# The series-resistance ceiling on strain enhancement

## 1. Premises and conventions

A stacked-sheet transistor carries its current through three elements in series: a source resistance, the gated channel and a drain resistance. We let strain multiply the channel mobility by a factor $g$ and derive the factor $A$ by which the terminal current changes.

The transistor is n-channel. The gate voltage $V_G$ and the drain voltage $V_D$ are measured from the source terminal. The current $I$ is steady and counts as positive when it enters the drain terminal. No current flows through the gate or the substrate.

The coordinate $x$ runs from the source end of the channel, $x=0$, to its drain end, $x=L$. The channel potential $V(x)$ is the electron quasi-Fermi potential, that is, minus the quasi-Fermi energy divided by the elementary charge, with its zero at the source terminal. The model has six premises.

**P1, geometry.** There are $N$ identical rectangular sheets of width $w$ and thickness $t$, connected in parallel between two internal nodes. Each is gated on all four sides and conducts uniformly around its perimeter. The total conducting width is therefore

$$W=2N(w+t).$$

**P2, charge.** The magnitude of the mobile charge per unit gated area is

$$Q(x)=C\,[V_{ov}-V(x)],\qquad V_{ov}=V_G-V_T,$$

wherever this expression is positive. The capacitance per area $C$ and the threshold voltage $V_T$ are constants.

**P3, transport.** The current obeys the local law

$$I=W\mu\,Q(x)\,\frac{dV}{dx},$$

with a mobility $\mu$ that is independent of position and of the applied voltages.

**P4, series resistance.** Constant, positive resistances $R_S$ and $R_D$ join the internal nodes to the source and drain terminals. Their sum is $R_{sd}=R_S+R_D$. The device is symmetric, so $R_S=R_D=R_{sd}/2$.

**P5, bias.** The device is in the linear region, which we define by $0<V_D<V_{ov}$ with $Q>0$ along the whole channel.

**P6, strain.** Strain replaces $\mu$ by $g\mu$, with $g>0$, and leaves $W$, $L$, $C$, $V_T$, $R_S$ and $R_D$ unchanged. Strained and unstrained currents are compared at the same terminal voltages.

## 2. The current through the channel

Call the potentials at the two ends of the channel $V_a=V(0)$ and $V_b=V(L)$. They are the potentials of the internal nodes, and they differ from the terminal voltages by the drops across $R_S$ and $R_D$.

> **Predict.** The charge $Q$ varies along the channel. At which single value of $V$ should you evaluate it to write the current as a conductance times $V_b-V_a$?

In a steady state with no leakage, charge conservation makes $I$ the same at every $x$. Insert P2 into P3 and integrate over the channel. The left side gives $IL$, and on the right side the variable of integration changes from $x$ to $V$:

$$IL=W\mu C\int_{V_a}^{V_b}(V_{ov}-V)\,dV .$$

The integral equals $V_{ov}(V_b-V_a)-\tfrac12(V_b^2-V_a^2)$. Factor the difference of squares and define $\beta=\mu CW/L$ to obtain

$$I=\beta\,(V_b-V_a)\left[V_{ov}-\frac{V_a+V_b}{2}\right].\tag{1}$$

The charge is thus to be evaluated at the mean of the two end potentials. This follows from the linearity of $Q$ in $V$: the average of a linear function over an interval is its value at the midpoint.

## 3. Adding the series resistances

Ohm's law for the two resistances of P4 fixes the end potentials:

$$V_a=IR_S,\qquad V_b=V_D-IR_D .$$

> **Predict.** The drop across $R_S$ raises $V_a$ and so removes charge from the source end of the channel. Does this make the channel resistance depend on the current? Look at the drain end before you answer.

Equation (1) needs the difference and the mean of the end potentials. They are

$$V_b-V_a=V_D-IR_{sd},\qquad \frac{V_a+V_b}{2}=\frac{V_D}{2}-\frac{I(R_D-R_S)}{2}.$$

Define $U=V_{ov}-V_D/2$, which is positive by P5. Substitution into (1) gives

$$I=\beta\,(V_D-IR_{sd})\left[U+\frac{I(R_D-R_S)}{2}\right].\tag{2}$$

For the symmetric device the term in $R_D-R_S$ vanishes. The source end rises in potential by as much as the drain end falls, so the mean potential stays at $V_D/2$ whatever the current. The channel resistance, defined as $(V_b-V_a)/I$, is then independent of the current:

$$R_{ch}=\frac{1}{\beta U}=\frac{L}{\mu CW\,(V_G-V_T-V_D/2)}.\tag{3}$$

Equation (2) becomes $IR_{ch}=V_D-IR_{sd}$. It is linear in $I$ and has the single solution

$$I=\frac{V_D}{R_{ch}+R_{sd}}.\tag{4}$$

We must check that this solution keeps $Q$ positive, as P5 requires. Equation (4) gives $0<IR_{sd}<V_D$, and hence $0<V_a<V_b<V_D<V_{ov}$. The charge is therefore positive at both ends. Integrating P3 from $0$ to an interior point $x$ gives

$$[V_{ov}-V(x)]^2=(V_{ov}-V_a)^2-\frac{2Ix}{W\mu C}.$$

The right side is linear in $x$ and positive at both ends, so it is positive between them. The charge does not vanish anywhere in the channel. The argument holds for any positive mobility, so (4) applies to the strained device at every $g$ as well.

## 4. Applying the strain

From here on, $\mu$, $\beta$ and $R_{ch}$ denote the values of the unstrained device.

> **Predict.** Which of the two resistances in (4) does the strain change, and by what factor? Write the ratio of strained to unstrained current, and decide whether it lies above or below $g$ when $g>1$.

By (3), the channel resistance is inversely proportional to the mobility. By P6, every other factor in (3) stays fixed, and so does $R_{sd}$. The strained current is therefore

$$I(g)=\frac{V_D}{R_{ch}/g+R_{sd}}.$$

Dividing by the unstrained current $I(1)$ cancels $V_D$ and gives the **current enhancement**

$$\boxed{A(g)=\frac{I(g)}{I(1)}=\frac{R_{ch}+R_{sd}}{R_{ch}/g+R_{sd}}}\tag{5}$$

Introduce the shares of the unstrained total resistance that belong to the channel and to the series elements:

$$s=\frac{R_{ch}}{R_{ch}+R_{sd}},\qquad f=\frac{R_{sd}}{R_{ch}+R_{sd}},\qquad s+f=1 .$$

Both lie strictly between 0 and 1. Dividing the numerator and denominator of (5) by $R_{ch}+R_{sd}$ gives

$$A(g)=\frac{1}{s/g+f}=\frac{g}{s+fg}.\tag{6}$$

For $g>1$ we have $s/g+f<1$, so the first form shows that $A>1$. We also have $s+fg>1$, so the second form shows that $A<g$. The current rises, but by a smaller factor than the mobility.

> **Predict.** The channel conductance has risen by the full factor $g$. Which other quantity must have fallen, and by what factor?

The voltage across the channel, $V_{ch}=V_b-V_a$, is the current times the strained channel resistance:

$$V_{ch}(g)=V_D\,\frac{R_{ch}/g}{R_{ch}/g+R_{sd}}=V_D\,\frac{s}{s+fg}.\tag{7}$$

At $g=1$ it equals $sV_D$. Comparison with (6) then gives

$$A(g)=g\,\frac{V_{ch}(g)}{V_{ch}(1)}.$$

A larger current drops more voltage across the fixed resistances and leaves less for the channel. The fall of $V_{ch}$ by the factor $1/(s+fg)$ accounts for the whole difference between $A$ and $g$.

## 5. The small-gain sensitivity

Write $g=1+\delta$, so that $\delta$ is the fractional mobility gain and $A-1$ is the fractional current gain.

> **Predict.** For small $\delta$, the current gain is proportional to $\delta$. Is the coefficient $s$ or $f$? Will the proportional estimate lie above or below the true gain?

Subtract 1 from the second form of (6). The numerator becomes $g-s-fg=s(g-1)$, because $1-f=s$. The denominator is $s+f(1+\delta)=1+f\delta$. Hence

$$A-1=\frac{s\,\delta}{1+f\delta}.\tag{8}$$

Divide by $\delta$ and let $\delta$ tend to zero. The result is the **small-gain sensitivity**

$$\boxed{\left.\frac{dA}{dg}\right|_{g=1}=s=\frac{R_{ch}}{R_{ch}+R_{sd}}}\tag{9}$$

To first order, the fraction of the mobility gain that appears in the current equals the channel's share of the total resistance. The error of this estimate follows from (8):

$$s\delta-(A-1)=\frac{sf\,\delta^2}{1+f\delta}.$$

The denominator equals $s+fg$ and is positive, so the error is positive for every $\delta\neq0$. For a mobility gain, the estimate $s\delta$ exceeds the true current gain by the factor $1+f\delta$.

> **Predict.** Suppose that the device is already strained and its mobility is raised by a further small fraction. Is the sensitivity still $s$?

The fractional response at any $g$ is the logarithmic derivative $S=d\ln A/d\ln g$. The quotient rule applied to (6) gives

$$\frac{dA}{dg}=\frac{(s+fg)-fg}{(s+fg)^2}=\frac{s}{(s+fg)^2}.\tag{10}$$

Multiplying by $g/A=s+fg$ yields

$$S(g)=\frac{s}{s+fg}=\frac{R_{ch}/g}{R_{ch}/g+R_{sd}}.\tag{11}$$

The sensitivity is the channel's share of the resistance in the device as it now stands. It equals $s$ at $g=1$ and decreases as $g$ grows. Each mobility gain lowers the channel's share and thereby lowers the return on the next gain.

## 6. The ceiling

> **Predict.** Let $g$ grow without limit in (5). What remains in the denominator? Can a finite $g$ reach the limiting value?

The derivative (10) is positive, so $A$ increases strictly with $g$. As $g\to\infty$, the term $R_{ch}/g$ tends to zero and $R_{sd}$ remains. The limit is the **series-resistance ceiling**

$$\boxed{A_\infty=\frac{R_{ch}+R_{sd}}{R_{sd}}=1+\frac{R_{ch}}{R_{sd}}=\frac1f}\tag{12}$$

The distance from the ceiling follows from (6):

$$A_\infty-A(g)=\frac{(s+fg)-fg}{f\,(s+fg)}=\frac{s}{f\,(s+fg)}.$$

This is positive for every finite $g$ and tends to zero as $g$ grows. Thus $A_\infty$ is the least upper bound of the enhancement, and no finite mobility attains it. In the limit, (7) gives $V_{ch}\to0$, the whole drain voltage falls across the series resistances, and the current tends to $V_D/R_{sd}$.

> **Predict.** The largest conceivable current gain in this model is $A_\infty-1$. How large must $g$ be to collect half of it?

The available gain is $A_\infty-1=s/f$. Dividing (8) by it gives the collected fraction

$$\eta=\frac{A-1}{A_\infty-1}=\frac{f\delta}{1+f\delta}.\tag{13}$$

This equals $1/2$ when $f\delta=1$, that is, at

$$g_{1/2}=1+\frac1f=1+A_\infty .$$

The mobility factor needed for half of the available gain is thus larger than the ceiling itself.

The ceiling also depends on the bias. Inserting (3) into (9) and (12) gives

$$s=\frac{1}{1+\beta UR_{sd}},\qquad A_\infty=1+\frac{1}{\beta UR_{sd}}.$$

Raising $V_G$ at fixed $V_D$ increases $U$ and lowers both quantities. A stated resistance share therefore belongs to a stated bias point.

## 7. The mobility needed for a target current

> **Predict.** You want the current to rise by a chosen factor $A_*>1$. Solve (6) for $g$. At which $A_*$ should your answer diverge?

Taking the reciprocal of (6) gives $1/A_*=s/g+f$. Then $s/g=(1-fA_*)/A_*$, and the required mobility factor is

$$g_*=\frac{s\,A_*}{1-fA_*}.\tag{14}$$

The numerator is positive, so a positive, finite solution exists if and only if $fA_*<1$, which is the condition $A_*<A_\infty$. The required factor diverges as the target approaches the ceiling from below. Read as a condition on the device, the same inequality says that the series share must satisfy $f<1/A_*$ for strain to reach the target.

## 8. Changing one premise at a time

### The threshold voltage or the capacitance changes too

Relax P6 so that the strained device has a capacitance $C'$ and a threshold voltage $V_T'$, with P5 still satisfied. Write $U'=V_G-V_T'-V_D/2$.

> **Predict.** Can a favourable threshold shift lift the current above the ceiling?

By (3), the strained channel resistance is $R_{ch}/g_{\mathrm{eff}}$, where

$$g_{\mathrm{eff}}=g\,\frac{C'}{C}\,\frac{U'}{U}.$$

Equation (5) holds with $g_{\mathrm{eff}}$ in place of $g$. Since $g_{\mathrm{eff}}$ is positive and finite, the enhancement remains below the same $A_\infty$.

### The series resistance changes too

Relax P6 instead so that $R_S$ and $R_D$ are both divided by a factor $k>0$. The device stays symmetric, and (4) gives

$$A(g,k)=\frac{1}{s/g+f/k}.\tag{15}$$

> **Predict.** Which value of $k$ passes the full mobility factor on to the current? If you may improve either the channel or the series resistance by the same factor, which should you choose?

Setting $k=g$ gives $A=g$, because $s+f=1$. At fixed $k$, the ceiling moves to $k/f$. To compare the two separate improvements by a factor $m>1$, subtract their reciprocals:

$$\frac{1}{A(m,1)}-\frac{1}{A(1,m)}=(f-s)\left(1-\frac1m\right).$$

The difference is positive when $f>s$. Reducing the series resistance therefore gives the larger current whenever that resistance makes up more than half of the total.

### The device is asymmetric

Relax P4 so that $R_S\neq R_D$. The square bracket of (2), which we call $B$, now depends on the current.

> **Predict.** In which limit of the drain voltage does the form (5) return?

With $Q>0$, P3 gives $I$ the sign of $V_b-V_a=V_D-IR_{sd}$. This requires $0<I<V_D/R_{sd}$, so $I$ tends to zero with $V_D$, and $B$ tends to $V_{ov}$. Rearranging (2) gives

$$\frac{I}{V_D}=\frac{1}{1/(\beta B)+R_{sd}}\;\longrightarrow\;\frac{1}{1/(\beta V_{ov})+R_{sd}}\qquad(V_D\to0).$$

Equations (5), (9) and (12) thus hold for the zero-bias conductance of an asymmetric device, with $R_{ch}=1/(\beta V_{ov})$. For the symmetric device they hold under P1 to P6 throughout $0<V_D<V_{ov}$.

## 9. Numerical illustration: a three-sheet Si transistor

Take a model Si transistor with 3 sheets, in which $R_{sd}$ makes up 60 percent of the unstrained total resistance at a gate voltage of 0.7 V and a drain voltage of 0.05 V. The parameters in the following table are assumed, and the results that rest on them are those of the model.

| Assumed parameter | Value |
|---|---|
| Sheet width $w$ | 20 nm |
| Sheet thickness $t$ | 5 nm |
| Channel length $L$ | 20 nm |
| Capacitance per area $C$ | 0.025 F/m² |
| Threshold voltage $V_T$ | 0.3 V |
| Unstrained mobility $\mu$ | 200 cm²/(V s) |
| Mobility factor under strain $g$ | 1.5 |

> **Predict.** From the series share and $g$, work out the sensitivity, the current gain and the ceiling. Could any mobility factor double the current?

**The unstrained device.** The conducting width is 150 nm. The overdrive $V_{ov}$ is 0.400 V, which exceeds $V_D$, so P5 is met. With $U$ equal to 0.375 V and $\beta$ equal to 3.75 mA/V², equation (3) gives a channel resistance of 711 Ω. The series resistance is $R_{sd}=R_{ch}f/s$, or 1067 Ω. By (4), the current is 28.1 µA.

**The strained device.** The channel resistance falls to 474 Ω and the current rises to 32.5 µA. By (7), the voltage across the channel falls from 20 mV to 15.4 mV. A mobility gain of 50 percent thus yields a current gain of 15.4 percent. The small-gain sensitivity (9) is 0.40, so the first-order estimate of the gain is the larger value 20 percent.

**The ceiling.** Equation (12) gives $A_\infty$ = 1.67. The gain is bounded by 66.7 percent and the current by 46.9 µA. Equations (6), (11) and (13) trace the approach to this bound for a set of trial mobility factors:

| $g$ | First-order estimate $1+s\delta$ | Enhancement $A$ | Sensitivity $S$ | Collected fraction $\eta$ (percent) |
|---|---|---|---|---|
| 1.1 | 1.040 | 1.038 | 0.377 | 5.7 |
| 1.5 | 1.200 | 1.154 | 0.308 | 23.1 |
| 2 | 1.400 | 1.250 | 0.250 | 37.5 |
| 4 | 2.200 | 1.429 | 0.143 | 64.3 |
| 10 | 4.600 | 1.562 | 0.062 | 84.4 |

Half of the available gain is collected at $g_{1/2}$ = 2.67. By (14), raising the current by a target factor of 1.3 takes a mobility factor of 2.36.

Compared with the first-order estimate $1+s\delta$, the full enhancement (6) falls ever further behind as $g$ grows, as the plot shows for the fixed series share $f$ = 0.6. Both curves leave $g=1$ with the slope $s$ = 0.40, but the full result bends over and stays below the ceiling $A_\infty$ = 1.67. The estimate crosses that ceiling at $g_{1/2}$ = 2.67, where the device has collected only half of the available gain.

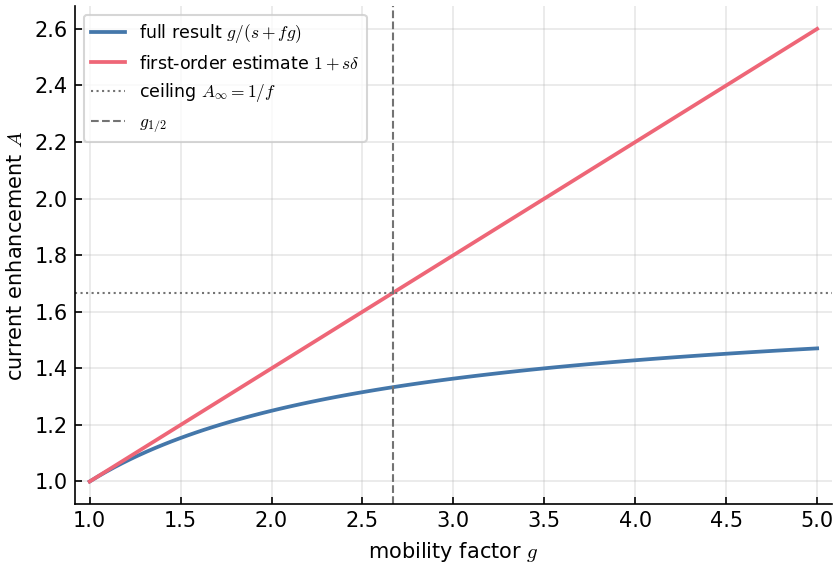

**The comparison with a lower series resistance.** Here $f>s$. By (15), dividing $R_{sd}$ by 1.5 with no strain raises the current by 25 percent, more than the 15.4 percent obtained from the same factor in mobility. Doubling the current by strain at fixed $R_{sd}$ would require $f<1/2$. With $f$ = 0.6, no mobility factor achieves it, and the enhancement stays below 1.67.